\section{Nonlinear conductance and noise: the Stratonovich relation}

\subsection{Definitions and premises}

A conductor joins two reservoirs, L and R, which have the same temperature $T$. The whole system lies in a static magnetic field $B$. The carriers have charge $q$ (for electrons $q=-e$, with $e>0$), and the electrochemical potentials of the reservoirs differ by $\mu_L-\mu_R=qV$, so that $V$ is the voltage of L relative to R. We write $\beta=1/k_BT$.

Let $Q$ be the charge that leaves L during a time $t$, and let $\delta Q=Q-\langle Q\rangle$. The mean current, the zero-frequency noise and the rate of the third cumulant are
\begin{equation}
I=\lim_{t\to\infty}\frac{\langle Q\rangle}{t},\qquad
S=2\lim_{t\to\infty}\frac{\langle\delta Q^2\rangle}{t},\qquad
c_3=\lim_{t\to\infty}\frac{\langle\delta Q^3\rangle}{t}.
\label{eq:defs}
\end{equation}
The factor of two makes $S$ the one-sided spectral density of the current at zero frequency. The response coefficients are defined by
\begin{equation}
I=G_1V+\tfrac12G_2V^2+O(V^3),\qquad S=S_0+S_1V+O(V^2),
\label{eq:coeffs}
\end{equation}
where the absence of a constant term in $I$ will be proved below. All four coefficients depend on $T$ and $B$. For any function $X$ of the field, its even and odd parts are
\begin{equation}
X^\pm(B)=\tfrac12\,[X(B)\pm X(-B)].
\label{eq:parts}
\end{equation}
We shall relate $S_1$, the first change of the noise with bias, to $G_2$, the first correction to Ohm's law. The derivation rests on four premises.

\emph{1. Dynamics.} The conductor and the reservoirs together form a closed quantum system with Hamiltonian $H=H_0+H_T$. The part $H_0$ describes the three subsystems, including their interactions and electrostatic energy. It commutes with the number $N_L$ of carriers in L and with the total number $N$. The coupling $H_T$ moves carriers between the subsystems and commutes with $N$. It is switched on at time $0$, held constant, and switched off at time $t$. Both $H_0$ and $H_T$ may depend on $V$ as a parameter, so the bias may change the potential inside the conductor.

\emph{2. Microreversibility.} The antiunitary time-reversal operator $\Theta$ leaves $N_L$ and $N$ unchanged, and at fixed $V$
\begin{equation}
\Theta H_0(B)\Theta^{-1}=H_0(-B),\qquad \Theta H_T(B)\Theta^{-1}=H_T(-B).
\label{eq:micro}
\end{equation}

\emph{3. Preparation and measurement.} Before the coupling is switched on, the state is
\begin{equation}
\rho=\frac1\Xi\exp\bigl[-\beta\,(H_0-\mu_RN-qVN_L)\bigr],
\label{eq:rho}
\end{equation}
with $\Xi$ fixed by normalisation. Thus L has electrochemical potential $\mu_L$, while R and the conductor have $\mu_R$. The commuting observables $H_0$, $N_L$ and $N$ are measured at times $0$ and $t$. Denote their common eigenstates by $|a\rangle$ and the eigenvalues by $E_a$, $N_{L,a}$ and $N_a$. A run that starts in $|a\rangle$ and ends in $|b\rangle$ has
\begin{equation}
Q=q\,(N_{L,a}-N_{L,b}),\qquad W=E_b-E_a .
\label{eq:QW}
\end{equation}
Since $H$ is constant between the two switchings, $W$ is the work done in switching the coupling on and off.

\emph{4. Steady state.} Define the generating function
\begin{equation}
Z_B(\chi,\xi)=\bigl\langle \mathrm{e}^{\chi Q+\xi W}\bigr\rangle_B ,
\label{eq:Z}
\end{equation}
where the average runs over both measurement results. The reservoirs are made infinite first, and then $t\to\infty$. We assume that the limit
\begin{equation}
F(\chi,A;B)=\lim_{t\to\infty}\frac1t\ln Z_B(\chi,\xi),\qquad A=\beta V,
\label{eq:F}
\end{equation}
exists and is the same for all $\xi$ with $-\beta\le\xi\le0$. We also assume that $F$ is analytic near $\chi=A=0$ and that derivatives with respect to $\chi$ may be taken under the limit. The independence of $\xi$ expresses that the switching work does not accumulate with time. It holds, for instance, if $|W|$ has a bound $W_{\max}$ independent of $t$, because the factor $\mathrm{e}^{\xi W}$ then changes $\ln Z_B$ by at most $\beta W_{\max}$.

The counting variable $\chi$ and the affinity $A$ both have the dimension of an inverse charge. At $\xi=0$ the derivatives of $\ln Z_B$ at $\chi=0$ are the cumulants of $Q$, so
\begin{equation}
I=\partial_\chi F\big|_{\chi=0},\qquad
S=2\,\partial_\chi^2F\big|_{\chi=0},\qquad
c_3=\partial_\chi^3F\big|_{\chi=0}.
\label{eq:cumulants}
\end{equation}
Normalisation of the probabilities gives $Z_B(0,0)=1$, and therefore
\begin{equation}
F(0,A;B)=0
\label{eq:norm}
\end{equation}
for every $A$ and $B$.

\subsection{The fluctuation theorem}

The probability of a run from $|a\rangle$ to $|b\rangle$ is
\begin{equation}
P_B(a\to b)=p_a\,\bigl|\langle b|U_B|a\rangle\bigr|^2,\qquad
U_B=\mathrm{e}^{-iH(B)t/\hbar},
\label{eq:run}
\end{equation}
where $p_a$ is the eigenvalue of $\rho$ in the state $|a\rangle$. We compare it with the probability of the reversed run, from $|\Theta b\rangle$ to $|\Theta a\rangle$, in the field $-B$ and at the same voltage.

Consider first the amplitudes. Because $\Theta$ is antilinear, it changes the sign of $i$ in the exponent, and \eqref{eq:micro} gives $\Theta U_B\Theta^{-1}=U_{-B}^\dagger$. An antiunitary operator obeys $\langle\Theta\phi|\Theta\psi\rangle=\langle\psi|\phi\rangle$. Hence
\begin{equation}
\langle\Theta a|U_{-B}|\Theta b\rangle
=\langle U_{-B}^\dagger\Theta a|\Theta b\rangle
=\langle\Theta U_Ba|\Theta b\rangle
=\langle b|U_B|a\rangle .
\label{eq:amp}
\end{equation}
The run and its reverse have the same transition probability.

Consider next the initial weights. By premise 2, $|\Theta b\rangle$ is an eigenstate of $H_0(-B)$, $N_L$ and $N$ with the same eigenvalues that $|b\rangle$ has in the field $B$. Consequently $\Xi$ is even in $B$, and the reversed run starts with weight $p_b$. Since $H$ conserves $N$, the amplitude \eqref{eq:amp} vanishes unless $N_a=N_b$. For the remaining pairs, \eqref{eq:rho} and \eqref{eq:QW} give
\begin{equation}
\frac{p_a}{p_b}
=\exp\bigl[\beta(E_b-E_a)+\beta qV(N_{L,a}-N_{L,b})\bigr]
=\mathrm{e}^{\beta W+AQ}.
\label{eq:weights}
\end{equation}

The reversed run transfers the charge $-Q$ and involves the work $-W$. Reversal pairs the runs in the field $B$ one to one with those in the field $-B$. Summing over all runs with given $Q$ and $W$, we obtain for their joint distribution
\begin{equation}
P_B(Q,W)=\mathrm{e}^{\beta W+AQ}\,P_{-B}(-Q,-W).
\label{eq:detailed}
\end{equation}
Multiply by $\mathrm{e}^{\chi Q+\xi W}$, sum over $Q$ and $W$, and on the right rename $-Q$ and $-W$ as $Q$ and $W$. The result is
\begin{equation}
Z_B(\chi,\xi)=Z_{-B}(-\chi-A,\,-\xi-\beta),
\label{eq:Zsym}
\end{equation}
valid at every $t$. Now put $\xi=0$, take the logarithm, divide by $t$ and let $t\to\infty$. On the right the second argument is $-\beta$, which by premise 4 does not affect the limit. This yields the steady-state fluctuation theorem
\begin{equation}
F(\chi,A;B)=F(-\chi-A,A;-B).
\label{eq:FT}
\end{equation}
Both sides refer to the same voltage, so the dependence of the Hamiltonian on $V$ has played no part in the argument. Adding and subtracting \eqref{eq:FT} for the fields $B$ and $-B$ separates it into two statements,
\begin{equation}
F^\pm(\chi,A)=\pm F^\pm(-\chi-A,A).
\label{eq:FTpm}
\end{equation}

\subsection{Expansion about equilibrium}

By premise 4 we may write
\begin{equation}
F(\chi,A;B)=\sum_{m\ge1}\sum_{n\ge0}L_{mn}(B)\,\frac{\chi^mA^n}{m!\,n!}.
\label{eq:series}
\end{equation}
Terms with $m=0$ are absent because of \eqref{eq:norm}. Insert the series in \eqref{eq:cumulants}, set $A=V/k_BT$, and compare with \eqref{eq:coeffs}. The current at zero bias is $L_{10}$, and
\begin{equation}
G_1=\frac{L_{11}}{k_BT},\qquad
G_2=\frac{L_{12}}{(k_BT)^2},\qquad
S_0=2L_{20},\qquad
S_1=\frac{2L_{21}}{k_BT}.
\label{eq:dict}
\end{equation}
The third cumulant rate at zero bias is $c_3^{\mathrm{eq}}=L_{30}$.

The substitution $\chi\to-\chi-A$ is linear and homogeneous in $\chi$ and $A$, so it maps a polynomial of total degree $m+n$ to one of the same degree. Equation \eqref{eq:FTpm} therefore holds for each degree separately.

\paragraph{First degree.} The condition reads
\begin{equation}
L_{10}^\pm\,\chi=\mp L_{10}^\pm\,(\chi+A).
\end{equation}
There is no term in $A$ on the left, so $L_{10}^\pm=0$. No current flows at $V=0$, in any field.

\paragraph{Second degree.} Substituting in $\tfrac12L_{20}\chi^2+L_{11}\chi A$ and collecting powers, we find
\begin{equation}
\tfrac12L_{20}^\pm\chi^2+L_{11}^\pm\chi A
=\pm\Bigl[\tfrac12L_{20}^\pm\chi^2+(L_{20}^\pm-L_{11}^\pm)\chi A
+\bigl(\tfrac12L_{20}^\pm-L_{11}^\pm\bigr)A^2\Bigr].
\label{eq:second}
\end{equation}
The coefficient of $A^2$ requires $L_{20}^\pm=2L_{11}^\pm$. For the lower sign, the coefficient of $\chi^2$ requires in addition $L_{20}^-=0$, and hence $L_{11}^-=0$. The coefficient of $\chi A$ then agrees for both signs. By \eqref{eq:dict},
\begin{equation}
S_0=4k_BT\,G_1,\qquad G_1(B)=G_1(-B).
\label{eq:JN}
\end{equation}
These are the Johnson--Nyquist formula and the Onsager symmetry of a two-terminal conductance.

\paragraph{Third degree.} The cubic part of $F$ is
\begin{equation}
\tfrac16L_{30}\chi^3+\tfrac12L_{21}\chi^2A+\tfrac12L_{12}\chi A^2 .
\label{eq:cubic}
\end{equation}
Under $\chi\to-\chi-A$ it becomes
\begin{align}
&-\tfrac16L_{30}(\chi+A)^3+\tfrac12L_{21}(\chi+A)^2A-\tfrac12L_{12}(\chi+A)A^2\nonumber\\
&\quad=-\tfrac16L_{30}\,\chi^3+\tfrac12(L_{21}-L_{30})\,\chi^2A
+\tfrac12(2L_{21}-L_{12}-L_{30})\,\chi A^2\nonumber\\
&\qquad+\tfrac16(3L_{21}-3L_{12}-L_{30})\,A^3 .
\label{eq:cubicsub}
\end{align}
According to \eqref{eq:FTpm}, the coefficients of $\chi^3$, $\chi^2A$, $\chi A^2$ and $A^3$ must obey, in that order,
\begin{align}
L_{30}^\pm&=\mp L_{30}^\pm, \label{eq:m1}\\
L_{21}^\pm&=\pm\,(L_{21}^\pm-L_{30}^\pm), \label{eq:m2}\\
L_{12}^\pm&=\pm\,(2L_{21}^\pm-L_{12}^\pm-L_{30}^\pm), \label{eq:m3}\\
0&=3L_{21}^\pm-3L_{12}^\pm-L_{30}^\pm. \label{eq:m4}
\end{align}

For the even parts, \eqref{eq:m1} forces $L_{30}^+=0$. Equation \eqref{eq:m2} is then satisfied, and \eqref{eq:m3} and \eqref{eq:m4} reduce to the same condition. Thus
\begin{equation}
L_{30}^+=0,\qquad L_{21}^+=L_{12}^+ .
\label{eq:even}
\end{equation}
For the odd parts, \eqref{eq:m1} is an identity, while \eqref{eq:m2} and \eqref{eq:m3} each give $L_{30}^-=2L_{21}^-$. Inserting this in \eqref{eq:m4} leaves $L_{21}^--3L_{12}^-=0$. Thus
\begin{equation}
L_{21}^-=3L_{12}^-,\qquad L_{30}^-=6L_{12}^- .
\label{eq:odd}
\end{equation}

\subsection{The relation and its consequences}

Translating \eqref{eq:even} and \eqref{eq:odd} by means of \eqref{eq:dict} gives the result,
\begin{equation}
\boxed{\;S_1^+=2k_BT\,G_2^+,\qquad S_1^-=6k_BT\,G_2^-\;}
\label{eq:result}
\end{equation}
It holds for any two-terminal conductor that satisfies premises 1 to 4, whatever the strength of its interactions and of its coupling to the reservoirs. At $B=0$ the odd parts vanish by their definition, and we obtain the Stratonovich relation
\begin{equation}
S_1=2k_BT\,G_2\qquad(B=0).
\label{eq:strat}
\end{equation}

Since $I/V=G_1+\tfrac12G_2V+O(V^2)$, equations \eqref{eq:JN} and \eqref{eq:strat} combine into
\begin{equation}
S=4k_BT\,\frac{I}{V}+O(V^2)\qquad(B=0).
\label{eq:chord}
\end{equation}
To first order in the bias, the Johnson--Nyquist formula therefore survives if the conductance in it is read as $I/V$. The differential conductance $dI/dV$ in its place would give twice the correct slope. Equation \eqref{eq:strat} also shows that a conductor with $G_2\neq0$ does not have a noise minimum at $V=0$: at small bias, the polarity that carries the larger current also carries the larger noise.

In a field, adding the two parts of \eqref{eq:result} gives
\begin{equation}
S_1(B)=2k_BT\,\bigl[2G_2(B)-G_2(-B)\bigr],
\label{eq:field}
\end{equation}
so the noise slope in one field is fixed by the current--voltage curves in both field directions. The departure from \eqref{eq:strat} is measured by the third cumulant in equilibrium. From \eqref{eq:m4}, \eqref{eq:even} and \eqref{eq:odd},
\begin{equation}
c_3^{\mathrm{eq}}=\tfrac32k_BT\,\bigl(S_1-2k_BT\,G_2\bigr)=6(k_BT)^2\,G_2^- .
\label{eq:skew}
\end{equation}
A field-odd nonlinear conductance thus implies skewed charge fluctuations at zero bias, although the mean current vanishes there.

The factor 3 between the two relations \eqref{eq:result} can be traced to the zeros of $F^\pm$. Both parts vanish at $\chi=0$ by \eqref{eq:norm}, and hence at $\chi=-A$ by \eqref{eq:FTpm}. The odd part vanishes also at $\chi=-A/2$, the fixed point of the substitution. Through third degree our solution accordingly factorises as
\begin{align}
F^+&=\chi(\chi+A)\bigl(L_{11}^++\tfrac12L_{12}^+A\bigr)+\dots,\nonumber\\
F^-&=\tfrac12L_{12}^-\,\chi(\chi+A)(2\chi+A)+\dots
\label{eq:factor}
\end{align}
The monomials $\chi^2A$ and $\chi A^2$, which carry $S_1$ and $G_2$, have equal coefficients in $\chi(\chi+A)A$. In $\chi(\chi+A)(2\chi+A)=2\chi^3+3\chi^2A+\chi A^2$ their coefficients stand in the ratio 3 to 1.

\subsection{The single-electron transistor}

We now compute both sides of \eqref{eq:strat} for a model at $B=0$. A metallic island is joined to L and R by tunnel junctions with resistances $R_L$, $R_R$ and capacitances $C_L$, $C_R$. It is coupled to a gate by a capacitance $C_G$. The electrode R is grounded, L is at the voltage $V$, and the gate is held at $V_G$. The island carries no background charge. We write $C_\Sigma=C_L+C_R+C_G$ and $R_\Sigma=R_L+R_R$.

The model is that of sequential tunnelling. Electrons cross the junctions one at a time, with golden-rule rates for constant densities of states and tunnelling amplitudes. Between events the island and the electrodes have Fermi distributions at temperature $T$. Two charge states are retained, with $n=0$ and $n=1$ extra electrons on the island.

\paragraph{Energies and rates.} With a charge $q'$ on it, the island has the potential $(q'+C_LV+C_GV_G)/C_\Sigma$. Integrating this over $q'$ from $0$ to $-ne$ gives the energy needed to bring $n$ electrons from ground,
\begin{equation}
\mathcal{E}_n=n^2E_C-ne\,\frac{C_LV+C_GV_G}{C_\Sigma},\qquad E_C=\frac{e^2}{2C_\Sigma}.
\label{eq:charging}
\end{equation}
An electron that enters the empty island from R therefore costs $\varepsilon_R=\mathcal{E}_1-\mathcal{E}_0$. One that comes from L starts at the energy $-eV$ and costs $eV$ more:
\begin{equation}
\varepsilon_R=\Delta-\kappa eV,\qquad
\varepsilon_L=\Delta+(1-\kappa)eV,
\label{eq:costs}
\end{equation}
where $\kappa=C_L/C_\Sigma$ and $\Delta=E_C-eC_GV_G/C_\Sigma$.

Let $f(E)=1/(\mathrm{e}^{\beta E}+1)$. The golden-rule rate for entering through junction $j$, which also defines $R_j$, is
\begin{equation}
\Gamma_j^{\mathrm{in}}=\frac1{e^2R_j}\int_{-\infty}^{\infty}f(E)\,[1-f(E-\varepsilon_j)]\,dE
=\frac1{e^2R_j}\,\frac{\varepsilon_j}{\mathrm{e}^{\beta\varepsilon_j}-1}.
\label{eq:rate}
\end{equation}
The integral follows because the integrand equals $[f(E-\varepsilon_j)-f(E)]/(\mathrm{e}^{\beta\varepsilon_j}-1)$, and the difference of the two Fermi functions integrates to $\varepsilon_j$. The rate for leaving is the same expression with $\varepsilon_j\to-\varepsilon_j$, so that $\Gamma_j^{\mathrm{out}}=\mathrm{e}^{\beta\varepsilon_j}\Gamma_j^{\mathrm{in}}$.

\paragraph{Counting the charge.} An electron that passes from the island to L raises $Q$ by $e$, and the opposite event lowers it by $e$. Let $P_n(Q,t)$ be the probability of the charge state $n$ and the count $Q$. In the master equation for $z_n=\sum_Q\mathrm{e}^{\chi Q}P_n(Q,t)$, these two events acquire the factors $\mathrm{e}^{e\chi}$ and $\mathrm{e}^{-e\chi}$:
\begin{equation}
\frac{d}{dt}\begin{pmatrix}z_0\\ z_1\end{pmatrix}
=\begin{pmatrix}
-\Gamma_L^{\mathrm{in}}-\Gamma_R^{\mathrm{in}} & \Gamma_L^{\mathrm{out}}\mathrm{e}^{e\chi}+\Gamma_R^{\mathrm{out}}\\
\Gamma_L^{\mathrm{in}}\mathrm{e}^{-e\chi}+\Gamma_R^{\mathrm{in}} & -\Gamma_L^{\mathrm{out}}-\Gamma_R^{\mathrm{out}}
\end{pmatrix}
\begin{pmatrix}z_0\\ z_1\end{pmatrix}.
\label{eq:master}
\end{equation}
The off-diagonal elements are positive, so by the Perron--Frobenius theorem $\langle\mathrm{e}^{\chi Q}\rangle=z_0+z_1$ grows at a rate given by the larger eigenvalue. This eigenvalue is $F$. It is the larger root of the characteristic equation
\begin{equation}
F^2+\Gamma_\Sigma F=K_f\,(\mathrm{e}^{e\chi}-1)+K_b\,(\mathrm{e}^{-e\chi}-1),
\label{eq:char}
\end{equation}
where $\Gamma_\Sigma$ is the sum of all four rates, $K_f=\Gamma_L^{\mathrm{out}}\Gamma_R^{\mathrm{in}}$ and $K_b=\Gamma_L^{\mathrm{in}}\Gamma_R^{\mathrm{out}}$. By \eqref{eq:costs},
\begin{equation}
K_f/K_b=\mathrm{e}^{\beta(\varepsilon_L-\varepsilon_R)}=\mathrm{e}^{eA}.
\label{eq:ratioK}
\end{equation}
The substitution $\chi\to-\chi-A$ therefore exchanges $K_f\mathrm{e}^{e\chi}$ and $K_b\mathrm{e}^{-e\chi}$ and leaves \eqref{eq:char} unchanged. The model obeys the fluctuation theorem \eqref{eq:FT} for any values of the capacitances.

Differentiate \eqref{eq:char} once and twice with respect to $\chi$ at $\chi=0$, where $F=0$. With \eqref{eq:cumulants} this gives $\Gamma_\Sigma I=e(K_f-K_b)$ and $2I^2+\tfrac12\Gamma_\Sigma S=e^2(K_f+K_b)$, that is,
\begin{equation}
I=e\,\frac{K_f-K_b}{\Gamma_\Sigma},\qquad
S=2e^2\,\frac{K_f+K_b}{\Gamma_\Sigma}-\frac{4I^2}{\Gamma_\Sigma}.
\label{eq:IS}
\end{equation}
Using \eqref{eq:ratioK}, the noise can be written as
\begin{equation}
S=2eI\coth\frac{eV}{2k_BT}-\frac{4I^2}{\Gamma_\Sigma}.
\label{eq:Scoth}
\end{equation}
The last term is of order $V^2$, and the hyperbolic cotangent equals $2k_BT/eV+O(V)$. Hence $S=4k_BT\,I/V+O(V^2)$, in agreement with \eqref{eq:chord}.

\paragraph{The conductances.} Introduce $u=\beta eV$, $x=\beta\Delta$, and $y_j=\beta\varepsilon_j$, so that $y_L=x+(1-\kappa)u$ and $y_R=x-\kappa u$. Define also
\begin{equation}
g(y)=\frac{y/2}{\sinh(y/2)},\qquad w(y)=y\coth\frac y2 .
\end{equation}
In units of $k_BT/e^2R_j$, the rates in and out through junction $j$ are $g(y_j)\mathrm{e}^{-y_j/2}$ and $g(y_j)\mathrm{e}^{y_j/2}$, and their sum is $w(y_j)$. The current in \eqref{eq:IS} becomes
\begin{equation}
I=\frac{k_BT}{e}\,\frac{2\sinh(u/2)\,g(y_L)\,g(y_R)}{R_R\,w(y_L)+R_L\,w(y_R)} .
\label{eq:Iclosed}
\end{equation}
The limit of $I/V$ as $V\to0$ is
\begin{equation}
G_1=\frac{g(x)^2}{R_\Sigma\,w(x)}=\frac{1}{2R_\Sigma}\,\frac{x}{\sinh x}.
\label{eq:G1}
\end{equation}
To obtain $G_2$, differentiate $\ln(I/V)$ with respect to $u$ at $u=0$. The factor $2\sinh(u/2)/u$ is even in $u$ and contributes nothing, which leaves
\begin{equation}
\frac{k_BT}{e}\,\frac{G_2}{2G_1}
=(1-2\kappa)\,\frac{g'(x)}{g(x)}-\Bigl(\frac{R_R}{R_\Sigma}-\kappa\Bigr)\frac{w'(x)}{w(x)} .
\label{eq:logder}
\end{equation}
Here $g'/g=1/x-\tfrac12\coth(x/2)$ and $w'/w=1/x-1/\sinh x$. The last bracket in \eqref{eq:logder} equals $\tfrac12(1-2\kappa)-(R_L-R_R)/2R_\Sigma$. With the identity $\coth(x/2)-1/\sinh x=\coth x$ we arrive at
\begin{equation}
G_2=\frac{eG_1}{k_BT}\left[(2\kappa-1)\Bigl(\coth x-\frac1x\Bigr)
+\frac{R_L-R_R}{R_\Sigma}\Bigl(\frac1x-\frac1{\sinh x}\Bigr)\right].
\label{eq:G2}
\end{equation}
This is odd in $x$, so $G_2$, and with it $S_1$, changes sign when the gate voltage passes the degeneracy point $\Delta=0$. For equal resistances, $G_2$ is proportional to the capacitive asymmetry $2\kappa-1=(C_L-C_R-C_G)/C_\Sigma$.

\subsection{Numerical illustration}

Take a model transistor with the assumed parameters $C_L=0.03$~fF, $C_R=0.008$~fF, $C_G=0.002$~fF, $R_L=1$~M$\Omega$ and $R_R=1$~M$\Omega$, operated at $T=1$~K and $V_G=37$~mV. Then $\kappa=0.750$, $E_C=2.00$~meV and $\Delta=0.153$~meV, while $k_BT=0.0862$~meV, so that $x=1.77$. By \eqref{eq:charging}, the omitted states $n=-1$ and $n=2$ lie at zero bias $44.7\,k_BT$ and $50.0\,k_BT$ above the state $n=0$.

Equations \eqref{eq:G1} and \eqref{eq:G2} give
\begin{equation}
G_1=155\ \mathrm{nS},\qquad G_2=446\ \mathrm{pA/mV^2}.
\end{equation}
From these two properties of the mean current, \eqref{eq:JN} and \eqref{eq:strat} predict
\begin{equation}
S_0=8.56\ \mathrm{fA^2/Hz},\qquad
S_1=12.3\ \mathrm{fA^2/(Hz\,mV)}.
\end{equation}

For comparison we evaluate the current and the noise at finite bias directly from the rates \eqref{eq:rate} and the formulas \eqref{eq:IS}. By \eqref{eq:coeffs}, $[I(V)+I(-V)]/V^2$ tends to $G_2$ and $\tfrac12[S(V)-S(-V)]/V$ tends to $S_1$ as $V\to0$. The ratio
\begin{equation}
\mathcal{R}(V)=\frac{V\,[S(V)-S(-V)]}{4k_BT\,[I(V)+I(-V)]}
\label{eq:R}
\end{equation}
therefore tends to $S_1/(2k_BT\,G_2)$. It is even in $V$, so the Stratonovich relation requires $\mathcal{R}=1+O(V^2)$. In the table, $\mathcal{R}$ is formed before the currents and noises are rounded.

\begin{center}
\begin{tabular}{cccccc}
\hline
$V$ & $I(V)$ & $I(-V)$ & $S(V)$ & $S(-V)$ & $\mathcal{R}$\\
(mV) & (pA) & (pA) & ($\mathrm{fA^2/Hz}$) & ($\mathrm{fA^2/Hz}$) & \\
\hline
$0.2$ & $41.03$ & $-24.53$ & $13.426$ & $8.823$ & $1.0110$\\
$0.1$ & $17.95$ & $-13.58$ & $10.503$ & $8.068$ & $1.0080$\\
$0.05$ & $8.342$ & $-7.233$ & $9.364$ & $8.137$ & $1.0025$\\
$0.01$ & $1.573$ & $-1.529$ & $8.695$ & $8.449$ & $1.0001$\\
\hline
\end{tabular}
\end{center}

In every row the positive polarity carries both the larger current and the larger noise. At $V=0.01$~mV the asymmetry of the model's noise agrees with the value that \eqref{eq:strat} predicts from the asymmetry of its current to better than one part in a thousand.

The noise passes through $S_0$ with a finite slope and has its minimum at negative bias, as the figure shows for $S(V)$ from \eqref{eq:IS} at $T=1$~K and $V_G=37$~mV. The straight line $S_0+2k_BT\,G_2V$ predicted by \eqref{eq:strat} and the curve $4k_BT\,I/V$ of \eqref{eq:chord} are both tangent to it at $V=0$ and depart from it in second order. The curve $4k_BT\,dI/dV$ passes through the same point with twice the slope.

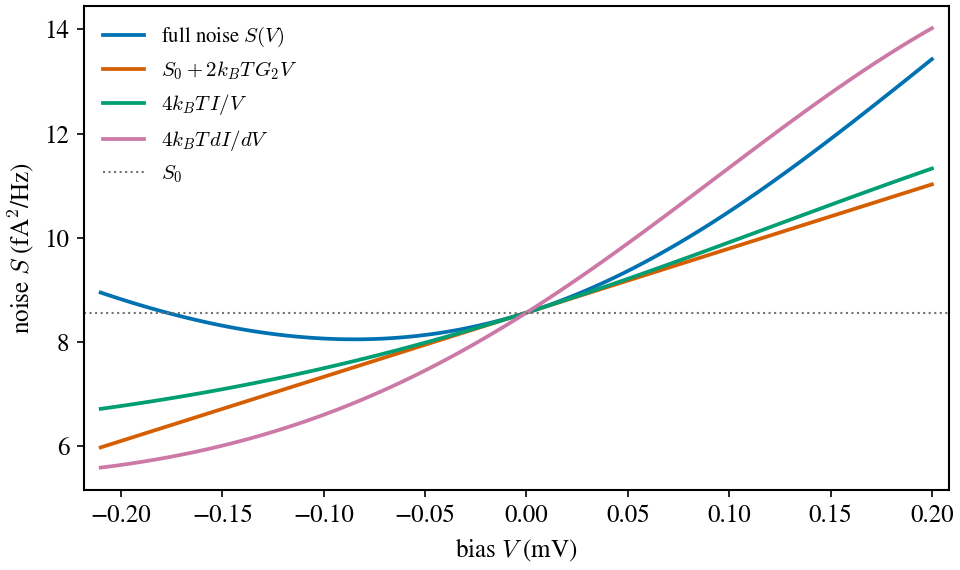

